Thomas–Fermi error for N fermions in a one-dimensional box

THE STATEMENT

On the system. Take N ≥ 1 non-interacting fermions of mass m, all in one spin state ("spinless"), on the interval 0 ≤ x ≤ L. The potential is zero inside, and the wavefunctions vanish at both walls. The system is in its ground state, so each of the N lowest one-particle levels holds one fermion. The whole energy is kinetic. The sum T of the occupied levels is therefore the non-interacting kinetic energy that belongs to the ground-state density n(x).

On the notation. Put

θ = πx/L,   u(θ) = L n(x),   ε = π²ħ²/(2mL²),

and write ⟨f⟩ = (1/π) ∫ f dθ, with θ from 0 to π, for an average over the box. The one-particle Hamiltonian is −ε d²/dθ², and the normalisation of the density reads ⟨u⟩ = N. In units with ħ = m = 1, the factor ε/3 that appears below is π²/(6L²).

On the coefficient of the local functional. A uniform spinless gas fills the wave numbers −q_F < q < q_F, with dq/(2π) states per unit length. Its density is n = q_F/π. Integrating ħ²q²/(2m) over the same states gives a kinetic energy per unit length of ħ²q_F³/(6πm) = π²ħ²n³/(6m). The Thomas–Fermi functional is defined by using this expression at each point of a non-uniform density:

T_TF = (π²ħ²/6m) ∫ n³ dx = (ε/3)⟨u³⟩.   (1)

On what is to be proved. The kinetic energy is

T = (ε/3)(N³ + 3N²/2 + N/2).   (2)

The functional (1), evaluated on the ground-state density of the same N fermions, is

T_TF = (ε/3)(N³ + 9N²/8 + 3N/8).   (3)

The relative error is defined as r = (T_TF − T)/T, so that a negative value means an underestimate. It obeys N r → −3/8 as N → ∞.

FIRST ROUTE: ORBITALS, FOURIER SERIES AND COUNTING

Why sums over orbitals suffice. The normalised solutions that vanish at both walls are φⱼ = √(2/L) sin jθ, with j = 1, 2, 3, … and energies εj². The ground state is the Slater determinant of φ₁ to φ_N. In a determinant of orthonormal orbitals, the expectation value of a one-body operator is the sum of its orbital expectation values. Kinetic energy and density are both one-body quantities, so

T = ε Σ j²,   u = 2 Σ sin² jθ,

with j running from 1 to N.

The sum of squares. Let P(j) = j³ + 3j²/2 + j/2. Expanding the powers gives

P(j) − P(j − 1) = (3j² − 3j + 1) + (3j − 3/2) + 1/2 = 3j².

Summed from 1 to N, the left side telescopes to P(N), because P(0) = 0. Hence Σ j² = P(N)/3, which is (2).

Separate the mean before cubing. Since 2 sin² jθ = 1 − cos 2jθ, the density is a constant minus a finite cosine series:

u = N − C,   C = Σ cos 2jθ.   (4)

The cube then has the average

⟨u³⟩ = N³ − 3N²⟨C⟩ + 3N⟨C²⟩ − ⟨C³⟩.   (5)

One rule evaluates all three moments: the average of cos 2jθ is 1 for j = 0 and vanishes for every other integer j. It gives ⟨C⟩ = 0 at once.

The second moment. The product cos 2jθ cos 2kθ is half the sum of cos 2(j − k)θ and cos 2(j + k)θ. For positive j and k its average is 1/2 if j = k and zero otherwise. There are N diagonal pairs, so ⟨C²⟩ = N/2.

Why the third moment survives. Each cosine averages to zero, but a product of three can contain a constant. The product formula is

cos A cos B cos E = (1/4)[cos(A + B + E) + cos(A + B − E) + cos(A − B + E) + cos(−A + B + E)].

Put A = 2jθ, B = 2kθ and E = 2lθ, with j, k and l between 1 and N. The first cosine averages to zero, since j + k + l is positive. Each of the others contributes 1/4 when one index equals the sum of the other two. No two of these conditions can hold together: j + k = l and j + l = k, for instance, would require j = 0.

The count. Consider the condition j + k = l. For a given l there are l − 1 ordered pairs (j, k) of positive integers, and both members of each pair lie below l, so both are occupied. Summing l − 1 from l = 1 to N gives N(N − 1)/2 triples. Any of the three indices can play the part of the sum, so

⟨C³⟩ = 3 × (1/4) × N(N − 1)/2 = 3N(N − 1)/8.   (6)

Putting the moments together. Equation (5) becomes

⟨u³⟩ = N³ + 3N²/2 − 3N(N − 1)/8 = N³ + 9N²/8 + 3N/8,

and multiplication by ε/3 gives (3). The mean and the second moment together supply N³ + 3N²/2, which are the first two terms of (2). Thus T − T_TF = (ε/3)(N/2 + ⟨C³⟩), and the part of the error that grows as N² comes from the third moment. Dividing its leading term, 3N²/8, by the leading term N³ of P(N) gives N r → −3/8.

SECOND ROUTE: GREEN FUNCTION AND CONTOUR INTEGRALS

Starting without orbitals. Measure the energy in units of ε and call it κ², with κ complex. The Green function solves

(d²/dθ² + κ²) G(θ, θ′) = δ(θ − θ′)

and vanishes at both walls. The function sin κθ satisfies the homogeneous equation and the left boundary condition, and sin κ(π − θ) does the same on the right. With θ₁ the smaller and θ₂ the larger of θ and θ′, join them as

G = −sin κθ₁ sin κ(π − θ₂)/(κ sin πκ).

This is continuous at θ = θ′. By the addition theorem for the sine, its slope jumps there by 1, as the delta function requires. Setting θ′ = θ and turning the product of sines into a difference of cosines gives

f(κ, θ) ≡ 2κ G(θ, θ) = cot πκ − cos[κ(π − 2θ)]/sin πκ.   (7)

Why residues count particles. By the spectral theorem, G(θ, θ) is the sum of |ψ(θ)|²/(κ² − λ) over the eigenvalues λ of −d²/dθ², which are positive. The eigenfunctions ψ are normalised on 0 ≤ θ ≤ π; their form will not be needed. The factor 2κ in (7) makes the residue of f at κ = √λ equal to |ψ|². Integrating (7) over the box gives

∫ f dθ = π cot πκ − 1/κ.

This function is regular at κ = 0 and has a pole of residue 1 at each positive integer. Each of these poles therefore stands for one state.

The contour. Put ν = N + 1/2. Take the counterclockwise rectangle with corners −iY, ν − iY, ν + iY and iY, where Y > 0. It encloses the poles κ = 1, …, N and no others. Its left side passes through κ = 0, where f is regular. Since n dx is the sum of |ψ|² dθ over the occupied states, u is π times the sum of the enclosed residues. The energy is obtained by weighting each pole with εκ². The residue theorem gives

u = (1/2i) ∮ f dκ,   T = (ε/2i) ∮ κ² cot πκ dκ.   (8)

The term −1/κ has dropped out of T because κ² times it has no pole. Neither integral depends on Y, so we may let Y → ∞. Both integrands are odd in κ, so the left side of the rectangle contributes nothing to either.

The density: horizontal sides. Fix θ with 0 < θ < π. On the horizontal sides the second term of (7) falls off as exp[−Y(π − |π − 2θ|)] and vanishes in the limit. The cotangent tends to +i on the lower side, which runs to the right, and to −i on the upper side, which runs to the left. Each side gives iν, so together they contribute ν to u.

The density: right side. Here κ = ν + iy and dκ = i dy. Because ν is a half-integer,

cot πκ = −i tanh πy,   sin πκ = (−1)^N cosh πy.

The cotangent is odd in y and drops out. The part of cos[κ(π − 2θ)] that is even in y is (−1)^N sin 2νθ cosh[y(π − 2θ)]. What remains is an integral over the whole y axis of the form

∫ (cosh ay/cosh πy) dy = 1/cos(a/2),   |a| < π,

which the substitution t = exp(2πy) reduces to Euler's beta integral. With a = π − 2θ its value is 1/sin θ. Adding the horizontal sides,

u = ν − D/2,   D = sin 2νθ/sin θ.   (9)

At either wall D tends to 2ν, so (9) extends continuously to u = 0 there.

The energy: the constant part of the cotangent. On the three remaining sides write cot πκ as −i plus a remainder in the upper half-plane, and as +i plus a remainder in the lower half-plane. The constants multiply κ², whose antiderivative is κ³/3. The lower path, from −iY to ν, gives i(ν³ − iY³)/3. The upper path, from ν to iY, gives i(ν³ + iY³)/3. The terms in Y³ cancel, and the contribution to T is εν³/3.

The energy: the remainder. On the horizontal sides the remainder decays as exp(−2πY), which outweighs the growth of κ². On the right side it equals 2i sgn(y)/[exp(2π|y|) + 1]. This is odd in y and so selects the term 2iνy from κ² = (ν + iy)². Its contribution to T is

−4εν ∫ y dy/[exp(2πy) + 1] = −εν/12,

where the integral runs from 0 to ∞. Its value, 1/48, follows by expanding in powers of exp(−2πy) and using 1 − 1/2² + 1/3² − … = π²/12. Therefore

T = (ε/3)(ν³ − ν/4).   (10)

Inserting ν = N + 1/2 gives (2).

The averages of D are residues too. Put z = exp(2iθ) and M = 2N + 1. As θ runs from 0 to π, z goes once round the unit circle, and

D = z^(−N) (1 − z^M)/(1 − z).

The singularity at z = 1 is removable. The average ⟨Dᵖ⟩ is the integral of Dᵖ dz/(2πiz) round the circle, which is the residue of Dᵖ/z at the origin. That residue is the coefficient of z^(pN) in

(1 − z^M)ᵖ (1 − z)^(−p).

For p = 1, 2 and 3, the coefficient of zʲ in the second factor is 1, j + 1 and (j + 1)(j + 2)/2 respectively.

Which powers can contribute. For p = 1 and p = 2 the required power pN is below M, so the first factor can be replaced by 1. This gives ⟨D⟩ = 1 and ⟨D²⟩ = 2N + 1 = 2ν. For p = 3 we have M ≤ 3N < 2M. The term −3z^M now contributes as well, paired with the power 3N − M = N − 1 from the second factor:

⟨D³⟩ = (3N + 1)(3N + 2)/2 − 3N(N + 1)/2 = 3N² + 3N + 1 = 3ν² + 1/4.   (11)

The cube of the density. From (9),

⟨u³⟩ = ν³ − (3/2)ν²⟨D⟩ + (3/4)ν⟨D²⟩ − ⟨D³⟩/8.

The two middle terms are −3ν²/2 and +3ν²/2, and they cancel. Hence

T_TF = (ε/3)(ν³ − 3ν²/8 − 1/32).   (12)

Inserting ν = N + 1/2 gives (3). Equation (10) has no term in ν², while (12) has the term −3ν²/8. Since ν/N → 1, this again gives N r → −3/8.

READING THE RESULT

The error at finite N. Subtracting (3) from (2), and using P(N) = N(N + 1)(2N + 1)/2, gives

T − T_TF = εN(3N + 1)/24,   r = −(3N + 1)/[4(N + 1)(2N + 1)].   (13)

The distance from the limiting form is

r + 3/(8N) = (7N + 3)/[8N(N + 1)(2N + 1)],

which is positive. So −3/(8N) < r < 0 for every N ≥ 1: the functional underestimates T, and the limiting form overstates the deficit. For N = 1, 10 and 100, the deficit −r is 16.7%, 3.35% and 0.371%. The corresponding values of 3/(8N) are 37.5%, 3.75% and 0.375%.

Why the error goes as 1/N. Let N and L grow at a fixed mean density N/L. The Fermi energy of the uniform gas of that density is E_F = εN², and it stays fixed. By (13), T − T_TF tends to E_F/8, whatever the length. By (2), T/N tends to E_F/3. The relative error is thus a fixed deficit divided by an energy proportional to the number of particles.

Where the surviving term accumulates. The ν² term of (12) comes from ⟨D³⟩. The function D is symmetric about the middle of the box, so with s = 2νθ,

⟨D³⟩/ν² = (8/π) ∫ {sin s/[2ν sin(s/2ν)]}³ ds,

with s from 0 to πν. On the left half of the box sin θ ≥ 2θ/π, so the integrand is bounded in magnitude by (π/2)³ |sin s/s|³. By dominated convergence the integral tends to that of (sin s/s)³ from 0 to ∞, which is 3π/8. This reproduces the coefficient 3 in (11). A fixed range of s corresponds to distances of order L/N from a wall, so the term builds up in two wall layers of that thickness.

Which density is inserted. Equation (3) uses the ground-state density. Minimising (1) over non-negative densities with ⟨u⟩ = N, with no condition at the walls, is a different calculation. Because u³ is convex for u ≥ 0, Jensen's inequality gives ⟨u³⟩ ≥ N³, with equality for u = N. The minimum is εN³/3, and its relative error is

−(3N + 1)/[(N + 1)(2N + 1)] = 4r.

For every N, the error of the functional on the ground-state density is therefore one quarter of the error of the minimised Thomas–Fermi energy.

The plot below shows the two deficits, −r from (13) and −4r, together with the limiting form 3/(8N), on logarithmic axes and with the formulas drawn continuously between the integer values of N. The limiting form lies above −r by a factor of 2.25 at N = 1 and of 1.12 at N = 10, and the two curves merge as N grows. The curve for the uniform minimising density stays a factor of 4 above −r throughout, so both deficits fall as 1/N at large N.

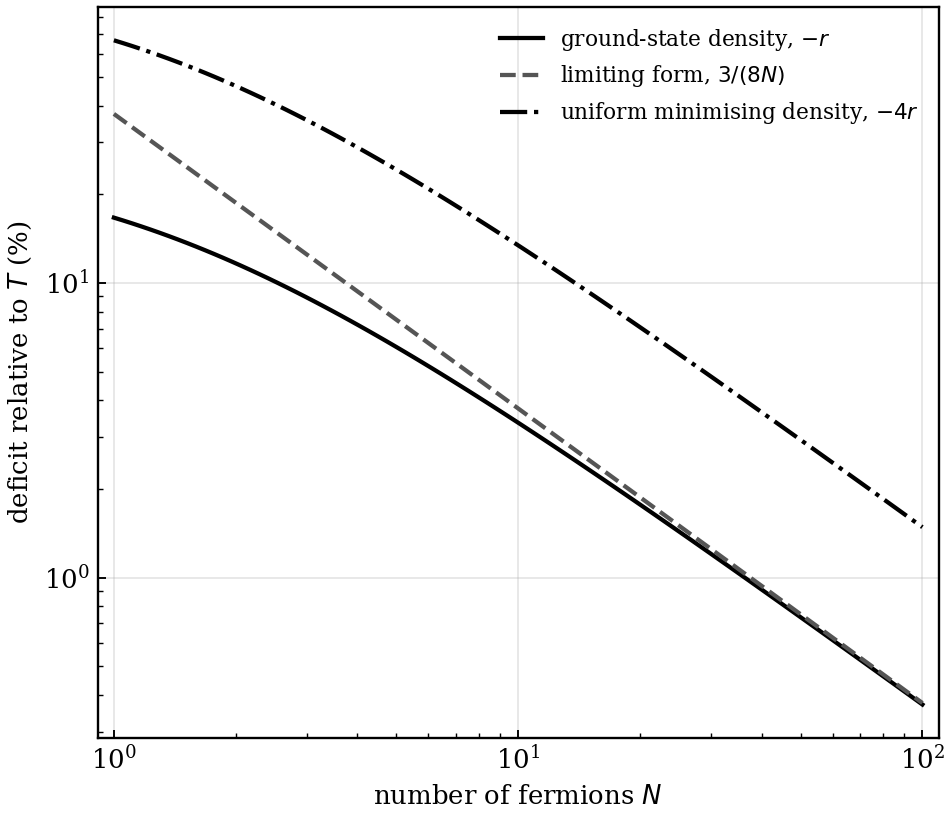

What N means when spin is present. Let Nₑ = 2N electrons fill N levels in pairs. Each spin species has the density n, and the total density is nₑ = 2n. Adding (1) for the two species gives

T_TF(both spins) = (π²ħ²/24m) ∫ nₑ³ dx.

Both (2) and (3) are doubled, so r is still given by (13), with N = Nₑ/2. In terms of the electron number its limiting form is −3/(4Nₑ).

A segment of semiconductor wire. Take a model channel with hard walls and non-interacting electrons in one isotropic parabolic band. Its assumed parameters are a length L = 20 nm, a square cross-section of side w = 4 nm and an effective mass m of 0.2 electron masses. Then ε = 4.70 meV. The motion separates, and the levels are ε[j² + (L/w)²(j₂² + j₃²)], with positive integers j₂ and j₃ for the transverse directions.

Put 6 electrons in the segment, so that N = 3. They all occupy the lowest transverse mode if the level (N, 1, 1) lies below (1, 2, 1), that is, if N² < 1 + 3(L/w)². The right side is 76, so the condition holds. The transverse energy is then the same for each electron and is left out of both kinetic energies.

For this model the longitudinal kinetic energy of both spins together is 131.6 meV. The local functional on the ground-state density gives 119.9 meV, which is lower by 11.8 meV, or 8.93%. The limiting form 3/(8N) would give 12.5%. The uniform minimising density gives 84.6 meV, lower by 35.7%. The energies scale as 1/(mL²), while the percentages depend on N alone.

WHAT EACH ROUTE ASSUMES

Premises common to both. The fermions do not interact, their dispersion is parabolic with a constant mass, and the potential is zero between two hard walls. N is a positive integer, the N lowest levels are singly occupied, and (1) is evaluated on the resulting density. Under these premises (2), (3) and (13) hold for each N. Large N enters in the limiting form −3/(8N) and in the two comments on fixed mean density and wall layers.

Premises of the first route. It needs the orbitals explicitly, and it uses the fact that their wave numbers are integer multiples of π/L. That fact makes the cosines orthogonal and turns the third moment into the condition j + k = l. The count (6) also uses the absence of gaps among the occupied indices, so that every pair with j + k = l ≤ N is present. All sums are finite, and no limit is exchanged with an integral.

Premises of the second route. It needs the two solutions that satisfy one boundary condition each, together with the spectral theorem for the self-adjoint operator −d²/dθ² with vanishing boundary values. The ground-state premise enters through the contour, whose right side separates occupied from empty levels. By Cauchy's theorem that side may cross the real axis anywhere between N and N + 1; the midpoint ν is chosen because it turns sin πκ into a hyperbolic cosine. The limit Y → ∞ in the density requires 0 < θ < π, and the wall values follow by continuity. The residue calculation of ⟨Dᵖ⟩ uses integer N, which makes D a single-valued function of z.

Where the routes meet. Neither derivation uses an intermediate result of the other. Their densities can be compared directly by summing

2 sin θ cos 2jθ = sin(2j + 1)θ − sin(2j − 1)θ

from j = 1 to N. The sum telescopes to D = 1 + 2C. Hence ν − D/2 = N − C, and the densities (4) and (9) are the same function.